# Where the sputtered glass goes

**Student:** The stationary-facet criterion compares two rates and contains no length. How can it describe phosphosilicate glass filling the space between two polysilicon gates without knowing how wide that space is?

**Lecturer:** Let us derive it and see where the length was lost. Treat the glass as a homogeneous film of fixed density, and measure rates as thickness per time along the surface normal. Ions travel vertically and act at their first impact. A facet inclined by $\theta$ to the horizontal, with $0\le\theta\le\pi/2$, intercepts an ion flux proportional to $\cos\theta$. It is therefore sputtered at the rate $S_0f(\theta)$, where $f=y(\theta)\cos\theta$. Here $S_0$ is the sputter rate of a horizontal surface and $y$ is the yield relative to normal incidence. The gas supplies a uniform gross deposition rate $D$, so the net growth rate is

$$v=D-S_0f(\theta).\tag{1}$$

A facet with $v\le0$ then requires

$$\frac{D}{S_0}\le M_0\equiv\max_\theta f(\theta).\tag{2}$$

**Student:** That is just a subtraction. What has been assumed?

**Lecturer:** Equation (1) counts every sputtered atom as gone for good. In a gap, some of them hit the film on the neighbouring gate. We will keep the other premises and drop that one.

Let sputtered material leave with a cosine distribution about the surface normal and fly without collisions. A fraction $\eta$ of what strikes the film sticks, and the rest escapes without depositing anywhere. Take infinitely long, parallel gates. The film on each has a flat top, a plane corner facet of length $L$, and a vertical wall of height $H$ below the facet. The two sides are mirror images, and the opening between the walls has width $w$.

**Student:** Then every surface feeds every other one, and we need an integral equation.

**Lecturer:** The ions alone set the emission, so we know the sources already. The flat tops lie above the facets and emit upward. The vertical walls emit nothing, because $f(\pi/2)=0$ for a bounded yield. The floor lies behind the plane of the facet if $H\ge w\tan\theta$. Under that condition the one remaining source is the opposite facet. For steeper facets the floor can add deposit, which leaves any necessary condition for $v\le0$ intact.

**Student:** And how much arrives from across the gap?

**Lecturer:** Measure distances $x$ and $u$ up the two facets from their lower edges. In the cross-section, the receiving point is at $(-x\cos\theta,\ x\sin\theta)$ and the emitting point is at $(w+u\cos\theta,\ u\sin\theta)$. Their separation $r$ obeys

$$r^2=w^2+2w(x+u)\cos\theta+x^2+u^2+2xu\cos2\theta.$$

The line joining them makes angles $\phi$ and $\phi'$ with the receiving and emitting normals, where

$$r\cos\phi=(w+2u\cos\theta)\sin\theta,\qquad r\cos\phi'=(w+2x\cos\theta)\sin\theta.$$

Now displace the emitter by $z$ along the gate. The distance becomes $\sqrt{r^2+z^2}$, and each cosine shrinks by the factor $r/\sqrt{r^2+z^2}$. For unit emission rate, the cosine law gives an arrival rate $K\,du$ from a strip of width $du$, with

$$K=\frac{\cos\phi\cos\phi'}{\pi}\int_{-\infty}^{\infty}\frac{r^2\,dz}{(r^2+z^2)^2}=\frac{\cos\phi\cos\phi'}{2r}=-\frac12\frac{\partial^2r}{\partial x\,\partial u}.$$

The last form follows by differentiating the expression for $r$. Integrating over the emitter and averaging over the receiver leaves the corner values of $r(x,u)$:

$$F=\frac1L\int_0^L\!\!\int_0^L K\,du\,dx=\frac{2r(L,0)-r(0,0)-r(L,L)}{2L}.$$

With $g=w/L$, this view factor is

$$F=\rho-g-\cos\theta,\qquad \rho=\sqrt{(g+\cos\theta)^2+\sin^2\theta}.\tag{3}$$

For $\theta>0$ it is positive, and it rises as the gap narrows, since $\partial F/\partial g=(g+\cos\theta)/\rho-1<0$. There is your missing length.

The mean redeposition rate is $\eta FS_0f$, so the mean growth rate of the facet is $\bar v=D-S_0f(1-\eta F)$. The criterion becomes

$$\frac{D}{S_0}\le M\equiv\max_\theta f(\theta)\,[1-\eta F(\theta)],\tag{4}$$

with the maximum taken at fixed $w$ and $L$.

**Student:** I cannot just multiply $M_0$ by a factor, though. $F$ depends on the angle, so the maximum moves.

**Lecturer:** It moves, but that affects the threshold at second order. Suppose $f$ is smooth and has a single maximum at an interior angle $\theta_*$, with $A=-f''(\theta_*)>0$. Primes on $f$ and $F$ denote angle derivatives, and a star denotes the value at $\theta_*$. Put $\theta=\theta_*+\delta$ and count $\delta$ as of order $\eta$. Since $f'(\theta_*)=0$, through second order

$$f(1-\eta F)=M_0-\eta M_0F_*-\eta M_0F'_*\,\delta-\tfrac12A\delta^2.$$

This is largest at $\delta=-\eta M_0F'_*/A$. From (3), $F'=(1-g/\rho)\sin\theta$ is positive, so the last facet to survive is shallower than $\theta_*$. Substituting $\delta$ gives

$$M=M_0(1-\eta F_*)+\frac{(\eta M_0F'_*)^2}{2A}+O(\eta^3).\tag{5}$$

The first correction lowers the threshold by the fraction $\eta F_*$, the sticking probability times the view factor at the unshifted angle.

**Student:** That is an expansion in $\eta$. What if most of the material sticks?

**Lecturer:** Then use a bound. The maximum in (4) is at least the value at $\theta_*$, and redeposition lowers the function at every inclined orientation that is sputtered. For $0<\eta\le1$, therefore,

$$M_0(1-\eta F_*)\le M<M_0.$$

The first-order term is an upper limit on the drop. We can also maximise (4) numerically and compare.

**Student:** Then give me numbers for the glass between the gates.

**Lecturer:** They will belong to a model of that fill, with assumed parameters. Assume the yield $y=1+b\sin^2\theta$, so that $f=(1+b)\cos\theta-b\cos^3\theta$. For $b>1/2$, differentiation gives

$$\cos^2\theta_*=\frac{1+b}{3b},\qquad M_0=\tfrac23(1+b)\cos\theta_*,\qquad A=6b\cos\theta_*\sin^2\theta_*.$$

An assumed $b$ = 2 gives $\theta_*$ = 45° and $M_0$ = 1.414. Assume also $\eta$ = 0.8, $L$ = 40 nm, $H$ = 150 nm and the three openings below. In each of them the floor is hidden at $\theta_*$ and at all shallower angles.

| $w$ (nm) | $F_*$ | $M$, first order | $M$, second order | $M$, numerical | Maximising angle |
|---|---|---|---|---|---|
| 120 | 0.067 | 1.339 | 1.342 | 1.342 | 42.6° |
| 60 | 0.111 | 1.289 | 1.299 | 1.299 | 40.8° |
| 20 | 0.192 | 1.197 | 1.228 | 1.231 | 37.2° |

At 60 nm the first correction is 8.8%, against a full drop of 8.1%. At 20 nm the figures are 15.3% and 13.0%.

**Student:** Less than a tenth in the middle case. Why should I care?

**Lecturer:** Compare it with the room you have. The flat tops receive no redeposit, so they grow when $D/S_0>1$. Growing tops together with a stationary or receding facet require $1<D/S_0\le M$. Redeposition removes the fraction $(M_0-M)/(M_0-1)$ of that window, which is 28% at 60 nm and 44% at 20 nm.

Take an assumed $D/S_0$ = 1.25. Criterion (2) allows a receding facet at every width. Criterion (4) allows one in the two wider openings and rules it out in the narrowest, under the same gas supply and the same ions.

The threshold $M$ sinks ever further below $M_0$ as the opening narrows, and it passes under the assumed $D/S_0$ = 1.25 between $w$ = 60 nm and 20 nm. The plot shows it against $w$ for $b$ = 2, $\eta$ = 0.8 and $L$ = 40 nm. The second-order result (5) follows the numerical maximum closely, while the first-order curve stays below it, as the bound requires, and would rule out a receding facet at too wide an opening.

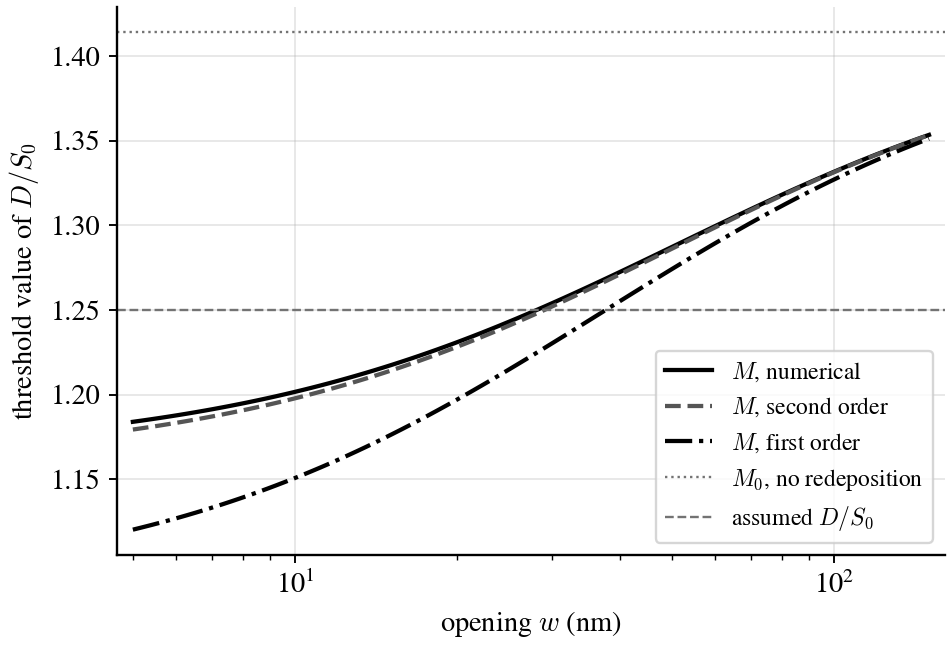

**Student:** One more objection. You averaged over the facet, but its two ends see different things.

**Lecturer:** They do. Before averaging, the view factor is $\tfrac12[\partial_xr(x,0)-\partial_xr(x,L)]$. At $\theta_*$ in the 60 nm opening it is 0.125 at the lower edge and 0.091 at the upper edge, so the facet does not stay plane at a fixed inclination. Criterion (4) applies at the instant when the profile has the shape we specified. At that instant it is a necessary condition, because a facet with zero or negative growth at every point has zero or negative mean growth.